# Photocorrosion current of copper pads joined through an illuminated junction

Two copper pads sit in a conductive citric acid cleaner. Wiring connects one pad to the p side of a semiconductor junction and the other to its n side. Light on the junction drives a current around the loop, and this current dissolves copper at one pad. The goal is a closed formula for the current in terms of the photocurrent, the junction parameters and the resistance of the loop.

At each **Predict** prompt, stop and write down an answer before reading on.

## 1. Premises and signs

The model rests on these premises.

1. The state is steady, and the temperature $T$ is uniform.
2. The junction has ohmic contacts. Its dark current, counted from p to n inside the junction, is $I_0\,[\exp(V/V_T)-1]$ with $I_0>0$. Here $V$ is the voltage across the junction, p side minus n side.
3. $V_T=nkT/q$ is the thermal voltage times the ideality factor $n$, with Boltzmann constant $k$ and elementary charge $q$.
4. Light adds a current $I_{ph}>0$ that does not depend on $V$. There is no leakage path in parallel with the junction.
5. Both pads exchange copper with the cleaner through one reaction, $\mathrm{Cu}\rightleftharpoons\mathrm{Cu}^{z+}+z\,e^-$ with $z=2$. The product may be held in a complex. The activities of the dissolved species are the same at both pads.
6. The cleaner obeys Ohm's law, and the pads respond linearly to the current.

The loop current $I$ is positive when it leaves the p side through the wiring, enters the cleaner at the p pad, and returns through the n pad to the n side.

**Predict:** which pad loses copper when light falls on the junction?

The built-in field of the junction points from the n side to the p side. It sweeps photogenerated holes to the p side and electrons to the n side. Both motions carry conventional current from n to p inside the junction, so the photocurrent leaves the junction at the p contact. With the sign just chosen, it contributes $+I_{ph}$ to $I$.

At the p pad, a positive $I$ passes from metal to liquid. Under premise 5 this is the anodic direction: copper enters the cleaner as ions, and the electrons stay in the metal. At the n pad the current passes from liquid to metal, and copper is deposited. Hence the p pad dissolves if $I>0$. Section 4 proves that $I$ is indeed positive.

## 2. The liquid side becomes one resistance

Let $\phi_p$ and $\phi_n$ be the potentials of the two copper pads, and $s_p$ and $s_n$ the potentials of the liquid next to them. Each pad has the same equilibrium potential difference $E$ against the liquid, because metal, temperature and activities agree. With overpotentials $\eta_p$ and $\eta_n$,

$$\phi_p-s_p=E+\eta_p,\qquad \phi_n-s_n=E+\eta_n .$$

The current flows through the liquid from the p pad to the n pad, so $s_p-s_n=IR_f$, where $R_f$ is the resistance of the liquid path.

**Predict:** what happens to $E$ when the second relation is subtracted from the first?

It cancels:

$$\phi_p-\phi_n=\eta_p-\eta_n+IR_f. \tag{1}$$

The overpotentials follow from the kinetics of the pads. Take the Butler–Volmer law for the anodic current $I_a$ of a pad with exchange current $I_x$ and symmetry factor $\beta$:

$$I_a=I_x\left[e^{z(1-\beta)q\eta/kT}-e^{-z\beta q\eta/kT}\right].$$

Its slope at $\eta=0$ is

$$\left.\frac{dI_a}{d\eta}\right|_{0}=I_x\,\frac{zq}{kT}\,[(1-\beta)+\beta]=\frac{zqI_x}{kT}.$$

The symmetry factor drops out. To first order in $\eta$, each pad therefore acts as a resistance

$$R_e=\frac{kT}{zqI_x}. \tag{2}$$

Note that (2) contains the plain thermal voltage $kT/q$. The ideality factor belongs to the junction, not to the pads.

The anodic current is $+I$ at the p pad and $-I$ at the n pad. Thus $\eta_p=IR_{e,p}$ and $\eta_n=-IR_{e,n}$, and the two terms add in (1).

Wiring and contacts have a series resistance $R_s$. Current flows outward from the p side, so the junction voltage exceeds the pad voltage by $IR_s$:

$$V=\phi_p-\phi_n+IR_s .$$

Insert (1) and collect the terms:

$$V=IR,\qquad R=R_f+R_{e,p}+R_{e,n}+R_s. \tag{3}$$

This $R$ is the total linear resistance of the loop outside the ideal junction.

## 3. The junction supplies the second relation

**Predict:** does the voltage $V=IR$ help or hinder the current that reaches the copper?

For $I>0$ the voltage is positive, so the junction is forward biased by its own photovoltage. The dark current then runs from p to n inside the junction, against the photocurrent. The current left for the loop is

$$I=I_{ph}-I_0\left[e^{V/V_T}-1\right]. \tag{4}$$

Substitute (3) and write $J=I_{ph}+I_0$ for short:

$$I=J-I_0\,e^{IR/V_T}. \tag{5}$$

The unknown now stands both outside and inside an exponential.

## 4. One root, and its sign

Before solving (5), check that it has a solution and that the solution is unique. Define

$$g(I)=I+I_0e^{IR/V_T}-J .$$

A root of $g$ is a solution of (5). For $R>0$,

$$g'(I)=1+\frac{I_0R}{V_T}e^{IR/V_T}>0,$$

so $g$ increases strictly and has at most one root.

**Predict:** what are the signs of $g(0)$ and $g(I_{ph})$?

$$g(0)=I_0-J=-I_{ph}<0,$$

$$g(I_{ph})=I_0\left[e^{I_{ph}R/V_T}-1\right]>0 .$$

Since $g$ is continuous, the root lies between these two points:

$$0<I<I_{ph}. \tag{6}$$

The lower bound settles the question of Section 1: the current is positive, and copper dissolves at the pad on the p side. The upper bound says that the photocurrent caps the corrosion current.

## 5. Solving with the Lambert function

The Lambert function $W(x)$ is defined by $W e^{W}=x$. To use it, (5) must be brought to the form "something times its own exponential equals a known quantity".

**Predict:** which combination of $J$, $I$, $R$ and $V_T$ should play the role of the "something"?

Equation (5) gives $J-I=I_0e^{IR/V_T}$. The left side is a current, while the exponent must be a pure number. Scaling the left side by $R/V_T$ suggests

$$y=\frac{(J-I)R}{V_T}.$$

Then $IR/V_T=JR/V_T-y$. Multiply $J-I=I_0e^{IR/V_T}$ by $R/V_T$ and insert this exponent:

$$y=\frac{I_0R}{V_T}\,e^{JR/V_T}\,e^{-y}.$$

Multiply by $e^{y}$:

$$y\,e^{y}=\frac{I_0R}{V_T}\,e^{JR/V_T}. \tag{7}$$

The right side is positive. For real $y<0$ the product $ye^y$ is negative, so $y$ must be positive. On $y\ge0$ the derivative $(1+y)e^y$ is positive, and $ye^y$ rises from zero without bound. Each positive right side thus has one real $y$, the value on the principal branch of $W$. Solving $y=(J-I)R/V_T$ for $I$ gives the result:

$$\boxed{I=I_{ph}+I_0-\frac{V_T}{R}\,W\!\left[\frac{I_0R}{V_T}\exp\!\left(\frac{(I_{ph}+I_0)R}{V_T}\right)\right]} \tag{8}$$

It holds for $R>0$ under the six premises. Below, $W$ without an argument denotes the value that appears in (8).

## 6. Two limits as a check

**Predict:** what should $I$ become when the resistance vanishes, and what should $V$ become when the resistance grows without bound?

**Small resistance.** Let $x$ be the argument of $W$ in (8). From $We^W=x$ follows $W=xe^{-W}$, hence

$$\frac{V_T}{R}W=I_0\,e^{JR/V_T}\,e^{-W}.$$

As $R\to0$, $x\to0$ and $W\to0$, so both exponentials tend to 1. The right side tends to $I_0$, and (8) gives $I\to I_{ph}$. The loop is then a short circuit, and the whole photocurrent dissolves copper.

**Large resistance.** Solve (4) for the voltage:

$$V=V_T\ln\frac{I_{ph}+I_0-I}{I_0}.$$

Since $I>0$, this lies below the open-circuit voltage

$$V_{oc}=V_T\ln\!\left(1+\frac{I_{ph}}{I_0}\right).$$

With $V=IR$ this becomes a second bound on the current, $I<V_{oc}/R$. As $R\to\infty$ the bound forces $I\to0$, and the logarithm then gives $V\to V_{oc}$. The current approaches zero as $V_{oc}/R$.

Together with (6), the current stays below both $I_{ph}$ and $V_{oc}/R$.

## 7. What the value of $W$ means

The differential resistance of the junction at the operating point is the inverse slope of its dark current:

$$r_d=\left[\frac{I_0}{V_T}e^{V/V_T}\right]^{-1}=\frac{V_T}{J-I},$$

where the last step uses (5). Because $W=(J-I)R/V_T$,

$$W=\frac{R}{r_d}.$$

The Lambert value compares the resistance of the loop with that of the junction.

**Predict:** if the light becomes slightly stronger, what fraction of the added photocurrent reaches the copper?

Differentiate (5) with respect to $I_{ph}$ at fixed $R$. The factor $(I_0R/V_T)e^{IR/V_T}$ that appears equals $W$, so

$$\frac{\partial I}{\partial I_{ph}}=1-W\,\frac{\partial I}{\partial I_{ph}}
\quad\Rightarrow\quad
\frac{\partial I}{\partial I_{ph}}=\frac{1}{1+W}=\frac{r_d}{r_d+R}.$$

This is a current divider: the added photocurrent splits between the junction and the loop.

Now differentiate (5) with respect to $R$ at fixed light. The exponent $IR/V_T$ changes through both factors:

$$\frac{\partial I}{\partial R}=-\frac{I_0}{V_T}e^{IR/V_T}\left(I+R\frac{\partial I}{\partial R}\right)
=-\frac{W}{R}\left(I+R\frac{\partial I}{\partial R}\right).$$

Collecting the derivative on the left gives

$$\frac{\partial I}{\partial R}=-\frac{I}{R}\,\frac{W}{1+W}. \tag{9}$$

The right side is negative, so a lower resistance raises the corrosion current. For $W\ll1$ the relative response to $R$ is weak, and light sets the current. For $W\gg1$ a small relative change of $R$ produces nearly the opposite relative change of $I$.

## 8. From current to lost copper

Each dissolved atom transfers charge $zq$. If the current $I$ flows for a time $t$, the p pad loses $It/(zq)$ atoms. With atomic mass $m_{Cu}$ the lost mass is

$$\Delta m=\frac{I\,t\,m_{Cu}}{zq}. \tag{10}$$

By charge balance and premise 5, the n pad gains the same mass.

## 9. Numerical illustration: pads under a drained cleaner

Consider a model in which most of the citric acid cleaner has drained. A drop remains over each copper pad, and a thin film of cleaner joins the drops. Each drop is taken as an equipotential, so the liquid resistance is that of the film. For conductivity $\kappa$, length $L$, width $w$ and thickness $d$,

$$R_f=\frac{L}{\kappa\,w\,d}.$$

The temperature is 298 K, and the light stays on for 60 s. The copper mass is 63.546 amu per atom. All parameters in the following table are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Photocurrent $I_{ph}$ | 2 µA |
| Saturation current $I_0$ | 1 pA |
| Ideality factor $n$ | 1.2 |
| Cleaner conductivity $\kappa$ | 0.5 S/m |
| Film length $L$ | 2 mm |
| Film width $w$ | 1 mm |
| Film thickness $d$ | 20 µm |
| Exchange current $I_x$ of each pad | 10 µA |
| Series resistance $R_s$ | 1 kΩ |

**Resistance.** The film contributes 200 kΩ, and by (2) each pad contributes 1.28 kΩ. With the series resistance, (3) gives $R$ = 203.6 kΩ.

**Bounds first.** The junction has $V_T$ = 30.8 mV and $V_{oc}$ = 0.447 V. The current must therefore stay below both $I_{ph}$ = 2 µA and $V_{oc}/R$ = 2.20 µA.

**Predict:** the two bounds are now known. Will the current reach the smaller one?

**Current.** The argument of the Lambert function is 3.61, and its value is $W$ = 1.15. Equation (8) yields

$I$ = 1.826 µA.

The current stays below both bounds, as it must.

**Check against the junction law.** The loop voltage is $V=IR$ = 0.372 V. At this voltage the dark current is 0.174 µA. Added to $I$, it restores the photocurrent of 2 µA, as (4) demands.

**Check of the linear pads.** Replace (2) by the full Butler–Volmer law with an assumed $\beta=1/2$ at both pads, and solve the loop numerically. The current changes by a relative amount of 9.3 × 10⁻⁶. For these parameters the linear premise thus leaves the printed current intact to the accuracy of that change.

**Copper loss.** During the exposure the p pad loses 3.42 × 10¹⁴ atoms. By (10) this is a mass of 36.1 ng.

**Predict:** the film is now twice as thick, with all else unchanged. Does the current double?

It cannot, because (6) caps it at the photocurrent. The total resistance falls to 103.6 kΩ, and (8) gives 1.9992 µA. The shortfall from the photocurrent shrinks from 174 nA to 0.827 nA. In this model the thicker film brings the copper on the p side closer to the full photocurrent.

The current stays close to the photocurrent at small loop resistance and approaches $V_{oc}/R$ at large resistance, with the widest gap below the smaller bound where the two bounds meet, at $R$ = 224 kΩ. The curve is (8) plotted against $R$, with $I_{ph}$ = 2 µA, $I_0$ = 1 pA, $n$ = 1.2 and $T$ = 298 K held fixed. The vertical lines mark the loop resistances with the original film and with the film twice as thick.

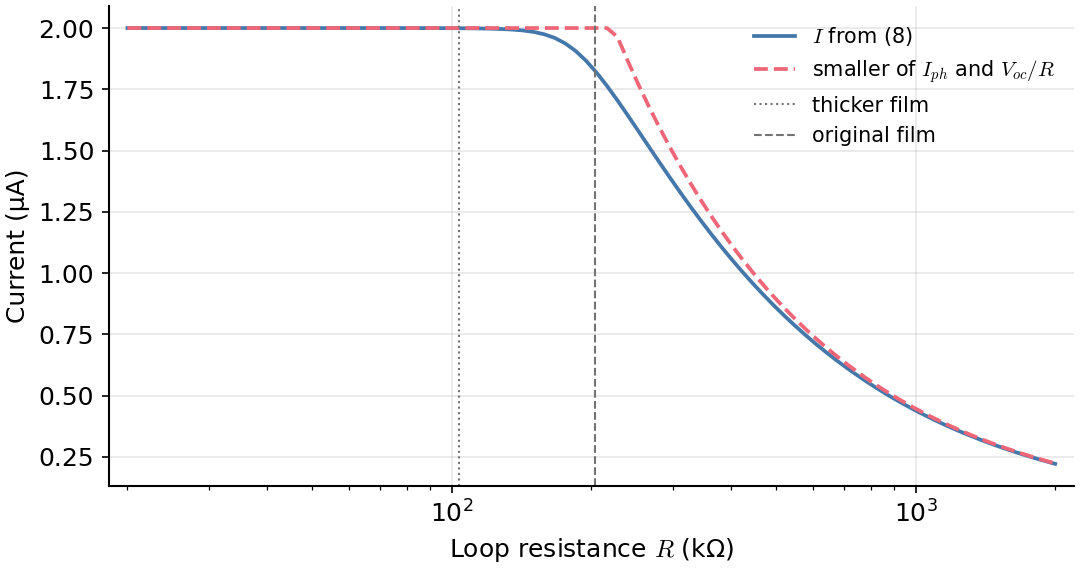

